# The vertex equation that closes Hedin's equations

An electron in a solid feels a total classical potential $V$, the sum of an applied potential and the Hartree potential of all electrons. It also feels a self-energy $\Sigma$, which carries exchange and correlation. A change of $V$ changes $\Sigma$ as well, and the vertex function $\Gamma$ measures the combined change per unit change of $V$. We derive the integral equation for $\Gamma$, show that it closes Hedin's set of equations, and solve it for a metal with a contact interaction.

## 1. Conventions and premises

We set $\hbar=1$ until the numerical illustration. All potentials are potential energies of an electron.

A numeral stands for position, spin and time: $1=(\mathbf r_1,\sigma_1,t_1)$. The symbol $\int d1$ integrates over position and time and sums over spin, and $d(12)$ means $d1\,d2$. The function $\delta(1,2)$ includes a Kronecker delta in spin. The label $1^+$ means that $t_1$ is increased by a positive infinitesimal.

Two-point functions act as matrices in these labels, so the inverse of $G$ obeys $\int G^{-1}(1,3)\,G(3,2)\,d3=\delta(1,2)$. A functional derivative is defined by the first-order change $\delta A=\int[\delta A/\delta U(3)]\,\delta U(3)\,d3$.

There are four premises.

1. The electrons are nonrelativistic. Their one-particle Hamiltonian $h_0$ contains the kinetic energy and the potential of fixed ions, and it does not act on spin. They interact through an instantaneous, symmetric, spin-independent pair potential $v(1,2)=v(\mathbf r_1,\mathbf r_2)\,\delta(t_1-t_2)$.
2. The temperature is zero, and the ground state $|0\rangle$ is nondegenerate.
3. A probe potential $U(1)$, which may differ for the two spins, couples to the density $\hat n(1)=\hat\psi^\dagger(1)\hat\psi(1)$. It vanishes in the remote past and future and is set to zero after all derivatives are taken. The derivatives and inverses used below exist. In particular, a small change of $U$ and the resulting change of $V$ determine each other.
4. The self-energy is represented by its series in powers of $v$ at fixed $G$, which Section 3 constructs, and this series may be differentiated term by term.

The field operators $\hat\psi$ evolve with the interacting Hamiltonian without the probe. With $T$ the time-ordering operator, the probe enters through the average

$$\langle X\rangle=\frac{\langle 0|T[\hat S X]|0\rangle}{\langle 0|T\hat S|0\rangle},\qquad \hat S=\exp\left[-i\int U(3)\,\hat n(3)\,d3\right].\tag{1}$$

The Green's function $G$, which describes the propagation of an added electron or hole, and the density $n$ of one spin are

$$G(1,2)=-i\langle\hat\psi(1)\hat\psi^\dagger(2)\rangle,\qquad n(1)=-iG(1,1^+).\tag{2}$$

The Hartree potential and the total classical potential are

$$V_H(1)=\int v(1,3)\,n(3)\,d3,\qquad V(1)=U(1)+V_H(1).\tag{3}$$

## 2. The self-energy as a response to the probe

The commutator of the field operator with the Hamiltonian gives

$$i\,\partial_{t_1}\hat\psi(1)=h_0\hat\psi(1)+\int v(1,3)\,\hat n(3)\,\hat\psi(1)\,d3 .$$

Differentiating $G$ with respect to $t_1$ produces these two terms and two more. The jump of the time ordering at $t_1=t_2$ gives $\delta(1,2)$. Moving $\hat\psi(1)$ through $\hat S$ gives $U(1)G(1,2)$. Together,

$$[i\partial_{t_1}-h_0-U(1)]\,G(1,2)=\delta(1,2)-i\int v(1^+,3)\,\langle\hat n(3)\hat\psi(1)\hat\psi^\dagger(2)\rangle\,d3.\tag{4}$$

The label $1^+$ keeps $\hat n(3)$ to the left of $\hat\psi(1)$ under time ordering.

The last average contains four field operators, and the probe lets us express it through $G$. A derivative with respect to $U(3)$ brings down $-i\hat n(3)$ in both the numerator and the denominator of (1). The quotient rule then gives

$$\frac{\delta G(1,2)}{\delta U(3)}=-\langle\hat n(3)\hat\psi(1)\hat\psi^\dagger(2)\rangle+i\,n(3)\,G(1,2).\tag{5}$$

Solve (5) for the average and insert it in (4). The term with $n(3)$ becomes $V_H(1)G(1,2)$, which we move to the left to complete $V$:

$$[i\partial_{t_1}-h_0-V(1)]\,G(1,2)=\delta(1,2)+i\int v(1^+,3)\,\frac{\delta G(1,2)}{\delta U(3)}\,d3 .$$

We define the self-energy by writing the remaining term as $\Sigma$ acting on $G$:

$$\int\Sigma(1,4)\,G(4,2)\,d4=i\int v(1^+,3)\,\frac{\delta G(1,2)}{\delta U(3)}\,d3.\tag{6}$$

With this definition the Hartree potential belongs to $V$ and is no part of $\Sigma$. Multiplying the equation of motion from the right by $G^{-1}$ gives Dyson's equation,

$$G^{-1}(1,2)=G_0^{-1}(1,2)-V(1)\,\delta(1,2)-\Sigma(1,2),\tag{7}$$

where $G_0^{-1}(1,2)=[i\partial_{t_1}-h_0]\,\delta(1,2)$ contains neither the probe nor the interaction.

We also need the derivative of an inverse. Varying $G^{-1}G=1$ gives $(\delta G^{-1})\,G+G^{-1}\,\delta G=0$, and multiplying from the left by $G$ gives

$$\delta G(4,5)=-\int G(4,6)\,\delta G^{-1}(6,7)\,G(7,5)\,d(67).\tag{8}$$

Define the response of $G^{-1}$ to the applied potential, called the reducible vertex:

$$\Lambda(1,2;3)=-\frac{\delta G^{-1}(1,2)}{\delta U(3)}=\delta(1,2)\,\delta(1,3)+\frac{\delta\,[V_H(1)\,\delta(1,2)+\Sigma(1,2)]}{\delta U(3)}.\tag{9}$$

The second form follows from (7) and (3). By (8), $\delta G/\delta U=G\Lambda G$. Inserting this in (6) and removing the last factor $G$ from both sides gives

$$\Sigma(1,2)=i\int v(1^+,3)\,G(1,4)\,\Lambda(4,2;3)\,d(34).\tag{10}$$

## 3. The self-energy depends on the potential through G

Equations (9) and (10) generate $\Sigma$ order by order. We count the explicit powers of $v$ and treat $G$ as given.

At order zero, $\Lambda$ is the product of delta functions in (9). Equation (10) then gives the first-order self-energy, the exchange term

$$\Sigma_x(1,2)=i\,v(1^+,2)\,G(1,2).\tag{11}$$

By (2) and (3), $V_H$ is also of first order and is also built from $v$ and $G$.

Now suppose that $\Lambda$ is known through order $m-1$ as an expression in $G$ and $v$. Equation (10) adds one factor $v$, so it gives $\Sigma$ through order $m$ as an expression in $G$ and $v$.

Next insert that expression in (9). Since $v$ does not depend on $U$, the derivative acts on the factors $G$ and replaces each in turn by $G\Lambda G$. Both $V_H$ and $\Sigma$ start at first order, so the term of order $m$ in (9) needs $\Lambda$ through order $m-1$, which is known. Thus $\Lambda$ through order $m$ is again an expression in $G$ and $v$.

By induction, no term of the series contains $U$, $V$ or $h_0$ explicitly. With premise 4, the self-energy at fixed $v$ is therefore a functional $\Sigma[G]$: the potential changes $\Sigma$ only by changing $G$. We define the kernel

$$K(1,2;4,5)=\frac{\delta\Sigma(1,2)}{\delta G(4,5)}.\tag{12}$$

It is obtained from each term of the series by removing one factor $G$ in every possible way and adding the results.

## 4. The vertex equation

Premise 3 allows us to use $V$ instead of $U$ as the independent variable. The vertex function is the response of $G^{-1}$ to this total potential:

$$\Gamma(1,2;3)=-\frac{\delta G^{-1}(1,2)}{\delta V(3)}.\tag{13}$$

**Step 1: differentiate Dyson's equation.** In (7), $G_0^{-1}$ does not depend on $V$, and $\delta V(1)/\delta V(3)=\delta(1,3)$. Hence

$$\Gamma(1,2;3)=\delta(1,2)\,\delta(1,3)+\frac{\delta\Sigma(1,2)}{\delta V(3)}.\tag{14}$$

No derivative of $V_H$ appears, because $V_H$ is contained in the variable with respect to which we differentiate.

**Step 2: apply the chain rule.** By Section 3, $\Sigma$ has no explicit dependence on $V$, so

$$\frac{\delta\Sigma(1,2)}{\delta V(3)}=\int K(1,2;4,5)\,\frac{\delta G(4,5)}{\delta V(3)}\,d(45).\tag{15}$$

**Step 3: express the change of $G$ through the vertex.** The minus signs in (8) and (13) cancel, which leaves

$$\frac{\delta G(4,5)}{\delta V(3)}=\int G(4,6)\,\Gamma(6,7;3)\,G(7,5)\,d(67).\tag{16}$$

**Step 4: combine.** Inserting (16) in (15), and the result in (14), gives the vertex equation:

$$\boxed{\Gamma(1,2;3)=\delta(1,2)\,\delta(1,3)+\int\frac{\delta\Sigma(1,2)}{\delta G(4,5)}\,G(4,6)\,G(7,5)\,\Gamma(6,7;3)\,d(45)\,d(67)}\tag{17}$$

It holds under premises 1 to 4. Read from right to left, the integral describes a feedback loop. The effective perturbation $\Gamma$ changes $G$ through the two propagators, the change of $G$ changes $\Sigma$ through $K$, and the change of $\Sigma$ adds to the perturbation.

Treat each pair of labels as one matrix index. Write $\Gamma_0$ for the product of delta functions and $L_0(4,5;6,7)=G(4,6)\,G(7,5)$ for the propagator of an electron–hole pair. Then (17) reads

$$\Gamma=\Gamma_0+KL_0\,\Gamma,\qquad\text{so that}\qquad\Gamma=(1-KL_0)^{-1}\,\Gamma_0.\tag{18}$$

A linear equation of this form, with a pair propagator and a two-particle kernel, is called a Bethe–Salpeter equation. Iterating it gives $\Gamma_0+KL_0\Gamma_0+KL_0KL_0\Gamma_0+\dots$, in which the pair scatters zero, one, two or more times.

## 5. How the set closes

Define the irreducible polarizability as the response of the density to the total potential, $P(1,2)=\delta n(1)/\delta V(2)$. Equations (2) and (16) give

$$P(1,2)=-i\int G(1,3)\,\Gamma(3,4;2)\,G(4,1^+)\,d(34).\tag{19}$$

Define the inverse dielectric function as $\varepsilon^{-1}(1,2)=\delta V(1)/\delta U(2)$. Differentiating (3) and using the chain rule for $n$ gives

$$\varepsilon^{-1}(1,2)=\delta(1,2)+\int v(1,3)\,P(3,4)\,\varepsilon^{-1}(4,2)\,d(34).\tag{20}$$

The screened interaction is defined as $W=\varepsilon^{-1}v$. Multiplying (20) from the right by $v$ gives

$$W(1,2)=v(1,2)+\int v(1,3)\,P(3,4)\,W(4,2)\,d(34).\tag{21}$$

The chain rule also connects the two vertices:

$$\Lambda(1,2;3)=\int\Gamma(1,2;5)\,\varepsilon^{-1}(5,3)\,d5.\tag{22}$$

Insert (22) in (10). Because $v$ is symmetric, the integral over label 3 is $\int\varepsilon^{-1}(5,3)\,v(3,1^+)\,d3=W(5,1^+)$, and so

$$\Sigma(1,2)=i\int G(1,4)\,W(5,1^+)\,\Gamma(4,2;5)\,d(45).\tag{23}$$

Equations (7), (17), (19), (21) and (23) are Hedin's equations for the five unknowns $G$, $\Gamma$, $P$, $W$ and $\Sigma$. At $U=0$ the potential in (7) is $V_H$, which $G$ fixes through (2) and (3).

The four equations other than (17) leave $\Gamma$ undetermined. Equation (17) supplies it without a sixth unknown, because its kernel is the derivative of the functional $\Sigma[G]$ that the set itself defines. No derivative with respect to the probe remains.

Replacing $\Gamma$ by $\Gamma_0$ in (19) and (23) defines the $GW$ approximation:

$$P_0(1,2)=-iG(1,2)\,G(2,1^+),\qquad\Sigma_{GW}(1,2)=iG(1,2)\,W(2,1^+).\tag{24}$$

## 6. Why the kernel has no Hartree part

The Hartree feedback appears when we write the corresponding equation for $\Lambda$. Multiply (17) from the right by $\varepsilon^{-1}$ and use (22). The first term becomes $\delta(1,2)\,\varepsilon^{-1}(1,3)$ and the second becomes $KL_0\Lambda$. From (2), (3) and $\delta G/\delta U=G\Lambda G$,

$$\varepsilon^{-1}(1,3)=\delta(1,3)-i\int v(1,4)\,G(4,6)\,G(7,4^+)\,\Lambda(6,7;3)\,d(467).$$

Collecting the terms gives

$$\Lambda=\Gamma_0+(K_H+K)\,L_0\,\Lambda,\qquad K_H(1,2;4,5)=-i\,\delta(1,2)\,v(1,4)\,\delta(4^+,5).\tag{25}$$

Here $K_H$ is the derivative of $V_H(1)\,\delta(1,2)$ with respect to $G(4,5)$. The response to the applied potential thus has the kernel $K_H+K$, while the response to the total potential has the kernel $K$.

Hedin's set sums the Hartree feedback in (21). If $K_H$ were added to the kernel of (17), that equation would return $\Lambda$, and (19) would return $\delta n/\delta U$. Equation (21) would then count the same feedback a second time.

## 7. A contact kernel and the Stoner factor

We now specialize to a model with three further premises.

- The metal is uniform and paramagnetic, with total electron density $n_0$ and one parabolic band of mass $m^*$. It is taken in the limit of large volume.
- The interaction is a contact repulsion, $v(1,2)=I\,\delta(\mathbf r_1-\mathbf r_2)\,\delta(t_1-t_2)$. The constant $I>0$ has the unit energy times volume.
- The self-energy is truncated at its first-order term (11).

### The kernel

Nothing in the model flips a spin, so $G$ is diagonal in spin. Equations (11) and (12) become

$$\Sigma(1,2)=iI\,\delta(1,2)\,G(1,1^+)=-I\,n(1)\,\delta(1,2),$$

$$K(1,2;4,5)=iI\,\delta(1,2)\,\delta(1,4)\,\delta(1^+,5).\tag{26}$$

Exchange therefore lowers the energy of an electron in proportion to the density of its own spin. The Hartree potential $V_H=I(n_\uparrow+n_\downarrow)$ raises it in proportion to the density of both spins.

With (26), both terms on the right of (17) contain $\delta(1,2)$, so we can write $\Gamma(1,2;3)=\delta(1,2)\,\gamma(1,3)$. The two propagators then join the same pair of points, and (24) gives $iG(1,6)\,G(6,1^+)=-P_0(1,6)$. The vertex equation reduces to

$$\gamma(1,3)=\delta(1,3)-I\int P_0(1,6)\,\gamma(6,3)\,d6 .$$

This equation is diagonal in spin and the same for both spins. In a uniform system the integral is a convolution, which becomes a product in terms of wave vector $\mathbf q$ and frequency $\omega$. Together with (19), this gives for each spin

$$\gamma(q,\omega)=\frac{1}{1+I\,P_0(q,\omega)},\qquad P(q,\omega)=P_0(q,\omega)\,\gamma(q,\omega).\tag{27}$$

### The static, long-wavelength limit

At $U=0$, the sum $V_H+\Sigma$ is a constant that shifts the band rigidly. Measuring frequency from the chemical potential, we have

$$G(k,\omega)=\frac{1}{\omega-\xi_k+i\eta\,\mathrm{sgn}\,\xi_k},\qquad\xi_k=\frac{k^2}{2m^*}-E_F .$$

Here $\eta$ is a positive infinitesimal, $E_F=k_F^2/2m^*$ is the Fermi energy, and $k_F=(3\pi^2n_0)^{1/3}$.

The static $P_0$ contains the integral $-i\int G(k,\omega')\,G(|\mathbf k+\mathbf q|,\omega')\,d\omega'/2\pi$. It vanishes when both poles lie on the same side of the real axis. When one state is occupied and the other empty, the residue theorem gives $1/(\xi_{\rm occupied}-\xi_{\rm empty})$. With $f_k=1$ for occupied states and $f_k=0$ for empty ones,

$$P_0(q,0)=\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\xi_{\mathbf k}-\xi_{\mathbf k+\mathbf q}}.$$

As $q\to0$, the quotient tends to $df/d\xi=-\delta(\xi_k)$. Hence $P_0\to-N$, where $N$ is the density of states at the Fermi level per spin and per volume:

$$N=\int\frac{d^3k}{(2\pi)^3}\,\delta(\xi_k)=\frac{m^*k_F}{2\pi^2}=\frac{3n_0}{4E_F}.\tag{28}$$

In this limit, with $\omega\to0$ taken first, the vertex (27) becomes the Stoner factor

$$\gamma_0=\frac{1}{1-IN}=1+IN+(IN)^2+\dots\tag{29}$$

We require $IN<1$, so that the series converges. It is the iteration of (18), and $IN$ is the gain of one pass around the feedback loop. The first $M$ terms sum to $\gamma_0[1-(IN)^M]$, so they miss the fraction $(IN)^M$ of the result.

### Spin and charge response

By (27) and (3), a weak, static, slowly varying probe produces

$$\delta n_\sigma=-N\gamma_0\,\delta V_\sigma,\qquad\delta V_\sigma=U_\sigma+I\,\delta n,\qquad\delta n=\delta n_\uparrow+\delta n_\downarrow .$$

For a spin probe, take $U_\uparrow=-b$ and $U_\downarrow=+b$. Adding the equations for the two spins gives $\delta n=0$, so the Hartree potential does not change. Subtracting them gives the spin polarization

$$\zeta=\frac{n_\uparrow-n_\downarrow}{n_0}=\frac{2Nb}{n_0}\,\gamma_0.\tag{30}$$

The spin response is that of free electrons multiplied by $\gamma_0$, and it diverges as $IN\to1$.

For a charge probe, take $U_\uparrow=U_\downarrow=b$. Then $\delta n=-2N\gamma_0\,(b+I\,\delta n)$, and solving for $\delta n$ gives

$$\delta n=-\frac{2N\gamma_0\,b}{1+2IN\gamma_0}=-\frac{2Nb}{1+IN}.\tag{31}$$

The same vertex enters both responses. In the charge response the Hartree feedback outweighs it and reduces $\delta n$ below the free-electron magnitude $2Nb$.

### A check without the vertex

The model can also be solved directly. The highest occupied level of spin $\sigma$ has the kinetic energy $E_F(2n_\sigma/n_0)^{2/3}$ and the potential energy $U_\sigma+I(n_\uparrow+n_\downarrow)-In_\sigma$. In equilibrium their sum equals the chemical potential.

For the spin probe at fixed total density, put $n_{\uparrow,\downarrow}=n_0(1\pm\zeta)/2$ and equate the sums for the two spins:

$$E_F\left[(1+\zeta)^{2/3}-(1-\zeta)^{2/3}\right]-In_0\zeta=2b.\tag{32}$$

For the charge probe at fixed chemical potential, put $y=\delta n/n_0$ and equate the sum to its unperturbed value:

$$E_F\left[(1+y)^{2/3}-1\right]+\tfrac12\,In_0\,y=-b.\tag{33}$$

To first order the brackets are $4\zeta/3$ and $2y/3$. With $E_F=3n_0/4N$ from (28), equations (32) and (33) then reproduce (30) and (31).

## 8. Numerical illustration

Let the model metal of Section 7 stand in for a palladium contact layer. We assume an electron density $n_0$ of 25 nm⁻³, a band mass $m^*$ of 6 electron masses, and a contact strength $I$ of 0.025 eV nm³. All three are assumed parameters, so the results belong to the model and are not values for palladium.

With $\hbar$ restored, $E_F=\hbar^2k_F^2/2m^*$ and $N=m^*k_F/(2\pi^2\hbar^2)$. The Fermi wave number is 9.05 nm⁻¹, the Fermi energy is 0.520 eV, and $N$ is 36.1 eV⁻¹ nm⁻³. The loop gain $IN$ is 0.902, which satisfies $IN<1$. Equation (29) gives a Stoner factor $\gamma_0$ of **10.2**.

Stopping after one scattering would give $1+IN$, which is 1.90. To bring the missing fraction $(IN)^M$ below 1 percent takes 45 terms of the series.

For a probe strength $b$ of 1 meV, the table compares three calculations. The first row sets $\gamma_0=1$ in (30) and in the first form of (31), which keeps the Hartree feedback and drops the vertex correction.

| Calculation | Spin probe: $\zeta$ (percent) | Charge probe: $\delta n/n_0$ (percent) |
|---|---|---|
| Bare vertex $\Gamma_0$ | 0.2887 | −0.1029 |
| Vertex equation, (30) and (31) | 2.949 | −0.1518 |
| Direct solution of (32) and (33) | 2.947 | −0.1517 |

The last two rows agree to better than one part in a thousand for both probes. Relative to free electrons, the vertex multiplies the spin response of the model by 10.2, while the vertex and the Hartree feedback together multiply its charge response by 0.526.

The loop gain $IN$ alone fixes these two factors, and the plot shows them against it, with a vertical line at the model's value of 0.902. As $IN\to1$, the spin factor $\gamma_0=1/(1-IN)$ diverges and leaves the one-scattering estimate $1+IN$ far behind, while the charge factor $1/(1+IN)$ falls only to $1/2$. The bare vertex gives no spin enhancement at all and a charge factor of $1/(1+2IN)$, so it underestimates both responses.

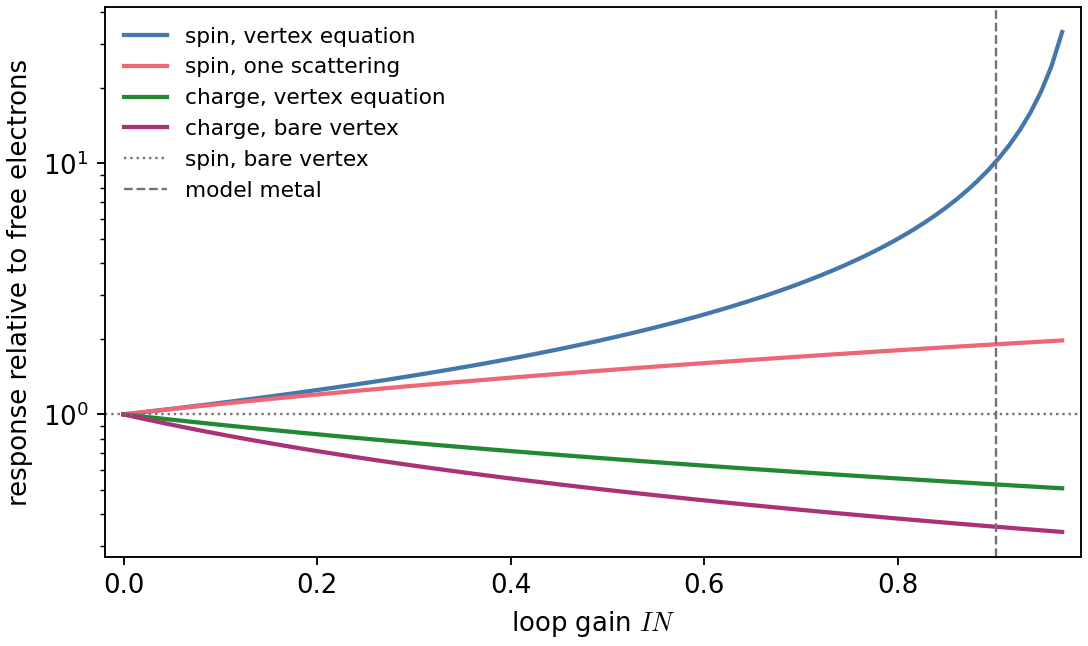

